# Response of a one-bond C–H splitting to field-induced alignment

## The question

A dilute gas of rigid molecules HCX$_3$, with X a halogen as in the etch gas CHF$_3$ or in chloroform, stands in a static magnetic field $B_0$ at temperature $T$. The carbon nucleus carries spin 1/2, and its coupling to the proton splits the proton line into a doublet. Without alignment the spacing of the doublet is $|J|$, where $J={}^1J(\mathrm{CH})$ is the scalar coupling.

In which direction, and by how much, does the spacing move when I change the field, the temperature, the susceptibility tensor, the bond or the heavy nucleus, or when I add an electric field? I treat a model molecule of this kind. Its parameters are assumed, and each numerical result belongs to the model.

I work in SI units, with $k$ for the Boltzmann constant and $P_2(x)=(3x^2-1)/2$. My premises are these:

1. The molecules are rigid and independent. Their orientations follow a classical Boltzmann distribution, which is uniform at zero field.
2. The field induces a moment $\chi\mathbf B_0/\mu_0$, where $\chi$ is the symmetric susceptibility tensor of one molecule, in m³. The energy in the Boltzmann weight is $U=-\mathbf B_0\cdot\chi\,\mathbf B_0/(2\mu_0)$, and its variation with orientation is small against $kT$. Spin energies are left out of the weight.
3. The spin Hamiltonian consists of Zeeman, scalar and dipolar terms. The shieldings and $J$ are isotropic and independent of fields and temperature.
4. Reorientation is fast against the dipolar coupling, so the spins evolve under the orientational average of their Hamiltonian.
5. The Larmor frequencies are large against the couplings, and I keep the terms that conserve the total magnetic quantum number.

## The order matrix

Let $\mathbf n$ be the unit vector along the field, seen from the frame of the molecule. I define the order matrix as

$$S_{ab}=\tfrac12\left(3\langle n_an_b\rangle-\delta_{ab}\right).$$

It is traceless and vanishes for a uniform distribution. I split the susceptibility into $\chi_{\rm iso}=\tfrac13\,\mathrm{tr}\,\chi$ and the traceless part $\tilde\chi_{ab}=\chi_{ab}-\chi_{\rm iso}\delta_{ab}$. The isotropic part adds a constant to $U$ and cancels on normalisation. The weight is then

$$w\propto\exp(\lambda\,\mathbf n\cdot\tilde\chi\,\mathbf n)=1+\lambda\sum_{cd}\tilde\chi_{cd}n_cn_d+\dots,\qquad \lambda=\frac{B_0^2}{2\mu_0kT}.$$

Rotational invariance fixes the form of the uniform averages, marked by a subscript 0, and $\mathbf n\cdot\mathbf n=1$ fixes their coefficients:

$$\langle n_an_b\rangle_0=\frac{\delta_{ab}}3,\qquad \langle n_an_bn_cn_d\rangle_0=\frac{\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}}{15}.\tag{1}$$

Since $\tilde\chi$ is traceless, the normalisation is unchanged at first order and the first product of deltas drops out. The other two give $\langle n_an_b\rangle=\delta_{ab}/3+2\lambda\tilde\chi_{ab}/15$, so that

$$S_{ab}=\frac{B_0^2\,(\chi_{ab}-\chi_{\rm iso}\delta_{ab})}{10\,\mu_0kT}.\tag{2}$$

In the principal frame I define the anisotropy $\Delta\chi=\chi_{zz}-(\chi_{xx}+\chi_{yy})/2$ and the rhombicity $\chi_r=\chi_{xx}-\chi_{yy}$. Then $\tilde\chi_{zz}=2\Delta\chi/3$, while $\tilde\chi_{xx}$ and $\tilde\chi_{yy}$ are $-\Delta\chi/3\pm\chi_r/2$. In particular,

$$S_{zz}=\frac{\Delta\chi\,B_0^2}{15\,\mu_0kT}.\tag{3}$$

A bond along the unit vector $\mathbf e$, with polar angle $\beta$ and azimuth $\varphi$ in this frame, has the order parameter $S_e=\langle P_2(\mathbf n\cdot\mathbf e)\rangle=\sum_{ab}e_aS_{ab}e_b$. Inserting the principal values, I get

$$S_e=\frac{B_0^2}{15\,\mu_0kT}\left[\Delta\chi\,P_2(\cos\beta)+\tfrac34\,\chi_r\sin^2\!\beta\,\cos2\varphi\right].\tag{4}$$

To size the next order I take $\chi_r=0$ and call $\theta$ the angle between the $z$ axis and the field. With $a=\lambda\Delta\chi$, the weight is proportional to $\exp(a\cos^2\theta)$, and hence to $\exp[\tfrac23aP_2(\cos\theta)]$. The averages $\langle P_2^2\rangle_0=1/5$ and $\langle P_2^3\rangle_0=2/35$ give

$$S_{zz}=\frac{2a}{15}+\frac{4a^2}{315}+\dots$$

The first term is (3), and the ratio of the second term to the first is $2a/21$.

## From order to splitting

Let $\mathbf I_1$ and $\mathbf I_2$ be the dimensionless spins of the proton and the heavy nucleus, $\gamma_1$ and $\gamma_2$ their gyromagnetic ratios, and $r$ their distance. In frequency units the dipolar interaction is

$$\frac{H_d}{h}=\frac d2\left[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf e)(\mathbf I_2\cdot\mathbf e)\right],\qquad d=\frac{\mu_0\gamma_1\gamma_2\hbar}{4\pi^2r^3}.$$

I put the laboratory axis $Z$ along the field. The part kept under premise 5 is $-\tfrac12d\,P_2(\mathbf n\cdot\mathbf e)\,(3I_{1Z}I_{2Z}-\mathbf I_1\cdot\mathbf I_2)$. Averaging it and adding the Zeeman and scalar terms, I find

$$\frac Hh=-\nu_1I_{1Z}-\nu_2I_{2Z}+(J+D)I_{1Z}I_{2Z}+\left(J-\frac D2\right)(I_{1X}I_{2X}+I_{1Y}I_{2Y}),$$

where $\nu_1$ and $\nu_2$ are the Larmor frequencies, carrying the signs of the $\gamma_i$, and

$$D=-d\,S_e.\tag{5}$$

The two states with parallel spins have $E/h=\mp(\nu_1+\nu_2)/2+(J+D)/4$. The two antiparallel states mix and give $E/h=-(J+D)/4\pm R/2$, with $R^2=(\nu_1-\nu_2)^2+(J-D/2)^2$. The four transitions therefore lie at

$$\frac{\nu_1+\nu_2}2\pm\frac R2\pm\frac{J+D}2,$$

with independent signs. Each doublet has the spacing $|J+D|$, and the mixing moves its centre without entering the spacing.

For an axial tensor, (4) and (5) give the apparent coupling

$$J+D=J+c\,\frac{B_0^2}{T},\qquad c=-\frac{\gamma_1\gamma_2\hbar\,\Delta\chi\,P_2(\cos\beta)}{60\,\pi^2k\,r^3}.\tag{6}$$

The response I follow is the shift of the spacing, $s=|J+D|-|J|$. For $|D|<|J|$ it equals $D$ when $J$ is positive and $-D$ when $J$ is negative.

## The reference case

The threefold axis of the model lies along the C–H bond, so $\chi_r=0$ and $\beta=0$. I assume $\gamma_1$ = 2.7 × 10⁸ rad s⁻¹ T⁻¹, $\gamma_2$ = 6.7 × 10⁷ rad s⁻¹ T⁻¹, $r$ = 0.11 nm, $J$ = +200 Hz and $\Delta\chi$ = -1 × 10⁻³⁴ m³. The conditions are $B_0$ = 20 T and $T$ = 300 K.

**Reasoning.** With $\Delta\chi<0$ the energy is lowest when the axis is perpendicular to the field. The two nuclear moments, quantised along the field, thus stand side by side somewhat more often than a uniform distribution would have them. Side by side, parallel moments have a higher energy than antiparallel ones. Both $\gamma_i$ are positive, so the dipolar term raises the states with parallel spins, as a positive $J$ does. I predict a wider doublet.

**Calculation.** The dipolar constant is $d$ = 4.56 × 10⁴ Hz, and (3) gives $S_{zz}$ = −5.12 × 10⁻⁷. Their product in (5) is

$D_{\rm ref}$ = +0.0234 Hz,

so the spacing is 200.0234 Hz and $c$ = 0.0175 Hz K T⁻². The expansion parameter is $a$ = −3.84 × 10⁻⁶, which makes the second-order term 3.7 × 10⁻⁷ of the first in magnitude. Each change below starts from this case unless I name another starting point.

## Change 1: the field strength

**Reasoning.** The induced moment grows in proportion to the field, and its energy in that field brings a second factor. The dipolar constant contains no field. Halving $B_0$ should therefore leave a quarter of the shift, raising it by one half should multiply the shift by 9/4, and reversing it should change nothing.

**Calculation.** Equation (6) gives $D$ = +0.00584 Hz at 10 T and $D$ = +0.0526 Hz at 30 T. Between these fields the doublet widens by 0.0467 Hz. Against $B_0^2$ the spacing is a straight line with intercept $|J|$ and slope $c/T$ = 5.84 × 10⁻⁵ Hz T⁻². Spacings at two fields thus separate the scalar coupling from the alignment term, and with $r$ and the sign of $J$ known the slope fixes $\Delta\chi$.

## Change 2: temperature and pressure

**Reasoning.** The orienting energy stays the same and competes with $kT$. Cooling should strengthen the alignment and widen the doublet further, in inverse proportion to $T$. The number density appears nowhere in the weight of independent molecules, so compressing the gas at fixed $T$ should have no effect as long as premises 1 and 4 hold.

**Calculation.** At 200 K I get $D$ = +0.0351 Hz, and at 400 K I get $D$ = +0.0175 Hz. Field and temperature enter (6) through the combination $B_0^2/T$. Cooling to 200 K is therefore equivalent to raising the field to 24.5 T at the reference temperature.

## Change 3: the sign of the anisotropy

**Reasoning.** With $\Delta\chi>0$ the axis prefers the field direction, and the nuclear moments stand head to tail more often. In that arrangement parallel moments have the lower energy, so the dipolar term opposes $J$. The doublet should narrow by the amount by which it widened before. Adding the same constant to the three principal susceptibilities should do nothing, because it favours no orientation.

**Calculation.** Reversing the sign of the assumed $\Delta\chi$ gives $D$ = −0.0234 Hz and a spacing of 199.9766 Hz. The line against $B_0^2$ now falls from the same intercept. Reversing $J$ together with $\Delta\chi$ restores $|J+D|$. The direction of the slope therefore determines the sign of the product $J\,\Delta\chi$ and leaves the two separate signs open.

## Change 4: the length and direction of the bond

Here and in the next change I treat the bond and the susceptibility tensor as independent parameters.

**Reasoning.** Stretching the bond at fixed $\chi$ leaves the alignment as it was and weakens the dipolar coupling as $r^{-3}$. The shift should shrink and keep its sign.

Tilting the bond away from the $z$ axis changes which part of the order matrix it samples. The $z$ axis avoids the field, and the trace of the order matrix is zero, so the two equivalent perpendicular axes each take half of the opposite order. A bond at right angles to $z$ should show half the shift with reversed sign, and at some angle in between the shift must pass through zero.

**Calculation.** An assumed length of 0.12 nm multiplies the shift by 0.770, giving $D$ = +0.0180 Hz. At the original length, a tilt multiplies $D$ by $P_2(\cos\beta)$. For $\beta=\pi/2$ this factor is $-1/2$ and $D$ = −0.0117 Hz. The zero lies at $\cos^2\beta=1/3$, or $\beta$ = 54.7°. At that angle the spacing is independent of the field although the molecule is aligned as strongly as in the reference case.

## Change 5: a rhombic susceptibility

**Reasoning.** I raise $\chi_{xx}$ and lower $\chi_{yy}$ by equal amounts. By (2), each principal axis responds to its own departure from $\chi_{\rm iso}$. That departure is unchanged for $z$, so a bond along $z$ should not respond at first order. The $x$ axis is drawn further toward the field, and a bond along $x$ should narrow the doublet more than the perpendicular bond of Change 4 did. The $y$ axis is pushed away from the field. Once $\chi_{yy}$ falls below $\chi_{\rm iso}$, which happens for $\chi_r>\tfrac23|\Delta\chi|$, a bond along $y$ should widen the doublet.

**Calculation.** I assume $\chi_r$ = 10⁻³⁴ m³, which is above this threshold. The bracket in (4) is $\Delta\chi$ for a bond along $z$, so that $D=D_{\rm ref}$. It is $-\Delta\chi/2+3\chi_r/4$ along $x$, where $D$ = −0.0292 Hz, and $-\Delta\chi/2-3\chi_r/4$ along $y$, where $D$ = +0.00584 Hz. The three values add to zero, as the vanishing trace requires.

## Change 6: a nucleus with negative gyromagnetic ratio

**Reasoning.** I replace the heavy nucleus by a spin 1/2 with negative $\gamma_2$ and keep $r$ and $\chi$. As a further premise I keep the reduced coupling $J/(\gamma_1\gamma_2)$ fixed. The alignment is untouched, and $D$ changes sign with $\gamma_2$. The scalar coupling changes sign too, so the two terms still reinforce each other. I predict that the doublet still widens with field, by an amount scaled with $|\gamma_2|$.

**Calculation.** For an assumed $\gamma_2$ = -5 × 10⁷ rad s⁻¹ T⁻¹ I find $J$ = −149 Hz and $D$ = −0.0174 Hz. The shift is $s$ = +0.0174 Hz. The product $\gamma_1\gamma_2$ cancels from the relative shift $D/J$, which is 1.17 × 10⁻⁴ for both nuclei.

## Change 7: a static electric field

I give the reference molecule a permanent dipole $p$ along its axis and no electric polarisability. Let $\mathbf u$ be the unit vector along that axis. The field acting on the molecule has magnitude $E$ and direction $\mathbf f$, at an angle $\psi$ to $\mathbf B_0$. The added energy is $-pE\,\mathbf u\cdot\mathbf f$, and I take $\xi=pE/kT$ to be small against 1.

**Reasoning.** At first order the electric field moves as much probability into one direction of the axis as it takes from the opposite direction. The dipolar coupling does not distinguish these two directions, so there should be no effect linear in $E$. At second order the mean weight of the two, $\cosh(\xi\,\mathbf u\cdot\mathbf f)$, is largest along the electric field. A field parallel to $\mathbf B_0$ thus pulls the bond toward $\mathbf B_0$ and should reduce the spacing. A perpendicular field pulls it into the transverse plane and should increase the spacing, by half as much.

**Calculation.** To first order in $a$ and second order in $\xi$ the weight is

$$w\propto1+a(\mathbf u\cdot\mathbf n)^2+\xi\,\mathbf u\cdot\mathbf f+\tfrac12\xi^2(\mathbf u\cdot\mathbf f)^2.$$

The term linear in $\xi$ is odd in $\mathbf u$ and averages to zero against $P_2(\mathbf u\cdot\mathbf n)$. Applying (1) to $\mathbf u$ gives

$$\left\langle P_2(\mathbf u\cdot\mathbf n)\,(\mathbf u\cdot\mathbf f)^2\right\rangle_0=\frac{1+2\cos^2\psi}{10}-\frac16=\frac2{15}P_2(\cos\psi).$$

The uniform average of $P_2$ vanishes, so corrections to the normalisation enter at higher order. The two alignments add:

$$D=-\frac d{15}\left[\frac{\Delta\chi\,B_0^2}{\mu_0kT}+\left(\frac{pE}{kT}\right)^2P_2(\cos\psi)\right].\tag{7}$$

With an assumed $p$ = 1.5 debye and $E$ = 2 × 10⁶ V/m, I have $\xi$ = 0.00242. The electric order parameter about $\mathbf f$ is $\xi^2/15$ = 3.89 × 10⁻⁷. For parallel fields it contributes −0.0178 Hz and leaves $D$ = +0.00562 Hz. For crossed fields the total is $D$ = +0.0323 Hz. Reversing $E$ changes neither value, and at $\cos^2\psi=1/3$ the electric contribution vanishes.

For parallel fields and $\Delta\chi<0$, the bracket in (7) is zero at

$$E_0=\frac{B_0}{p}\sqrt{\frac{-\Delta\chi\,kT}{\mu_0}},$$

which is 2.29 × 10⁶ V/m here. A stronger electric field makes the doublet narrower than $|J|$. Since the electric term contains no $B_0$, it moves the intercept of the line against $B_0^2$ and leaves the slope as it was.

## Change 8: cooling in parallel fields

**Reasoning.** I start from the parallel fields of Change 7 and cool to 200 K. The magnetic term grows as $1/T$, by a factor of 1.5. The opposing electric term grows as $1/T^2$, by a factor of 2.25. Before cooling, its magnitude is already 0.760 of the magnetic term, which is more than the ratio 2/3 of the two temperatures. I predict that it overtakes the magnetic term, so that the cooling which widened the doublet in Change 2 now narrows it to less than $|J|$.

**Calculation.** For $\psi=0$ I rewrite (7) as

$$D=\frac{cB_0^2}{T}\left(1-\frac{T^*}{T}\right),\qquad T^*=-\frac{\mu_0p^2E^2}{k\,\Delta\chi\,B_0^2}.$$

The shift changes sign at $T^*$ = 228 K. At 200 K it is −0.00488 Hz, negative as predicted. The derivative at fixed fields is

$$\frac{\partial D}{\partial T}=-\frac{cB_0^2}{T^2}\left(1-\frac{2T^*}{T}\right).$$

With $c>0$ the shift therefore has a maximum at $2T^*$ = 456 K, of height $cB_0^2/(4T^*)$ = 0.00769 Hz. Cooling widens the doublet above that temperature and narrows it below.

The plot below shows the shift against temperature, together with its magnetic and electric terms, for the reference molecule with $p$ = 1.5 debye in parallel fields $B_0$ = 20 T and $E$ = 2 × 10⁶ V/m. The two terms cancel at $T^*$ = 228 K, and below this temperature the steeper electric term makes the doublet narrower than $|J|$. Above $T^*$ the magnetic term prevails, and the sum passes through a broad maximum at $2T^*$ = 456 K.

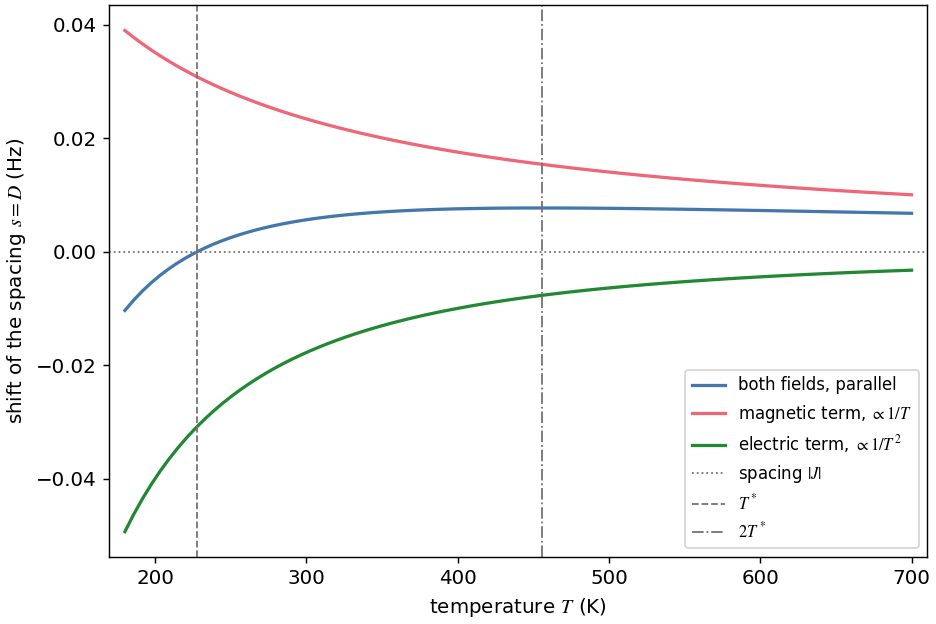

## The responses side by side

| Change | $s$ (Hz) | $s/D_{\rm ref}$ |
|---|---|---|
| Reference case | 0.0234 | 1 |
| Field lowered to 10 T | 0.00584 | 0.250 |
| Field raised to 30 T | 0.0526 | 2.25 |
| Cooled to 200 K | 0.0351 | 1.50 |
| Anisotropy reversed | −0.0234 | −1 |
| Bond stretched to 0.12 nm | 0.0180 | 0.770 |
| Bond perpendicular to the axis | −0.0117 | −0.500 |
| Rhombic tensor, bond along $x$ | −0.0292 | −1.25 |
| Rhombic tensor, bond along $y$ | 0.00584 | 0.250 |
| Negative $\gamma_2$ | 0.0174 | 0.746 |
| Parallel electric field | 0.00562 | 0.240 |
| Crossed electric field | 0.0323 | 1.38 |
| Parallel electric field, cooled to 200 K | −0.00488 | −0.209 |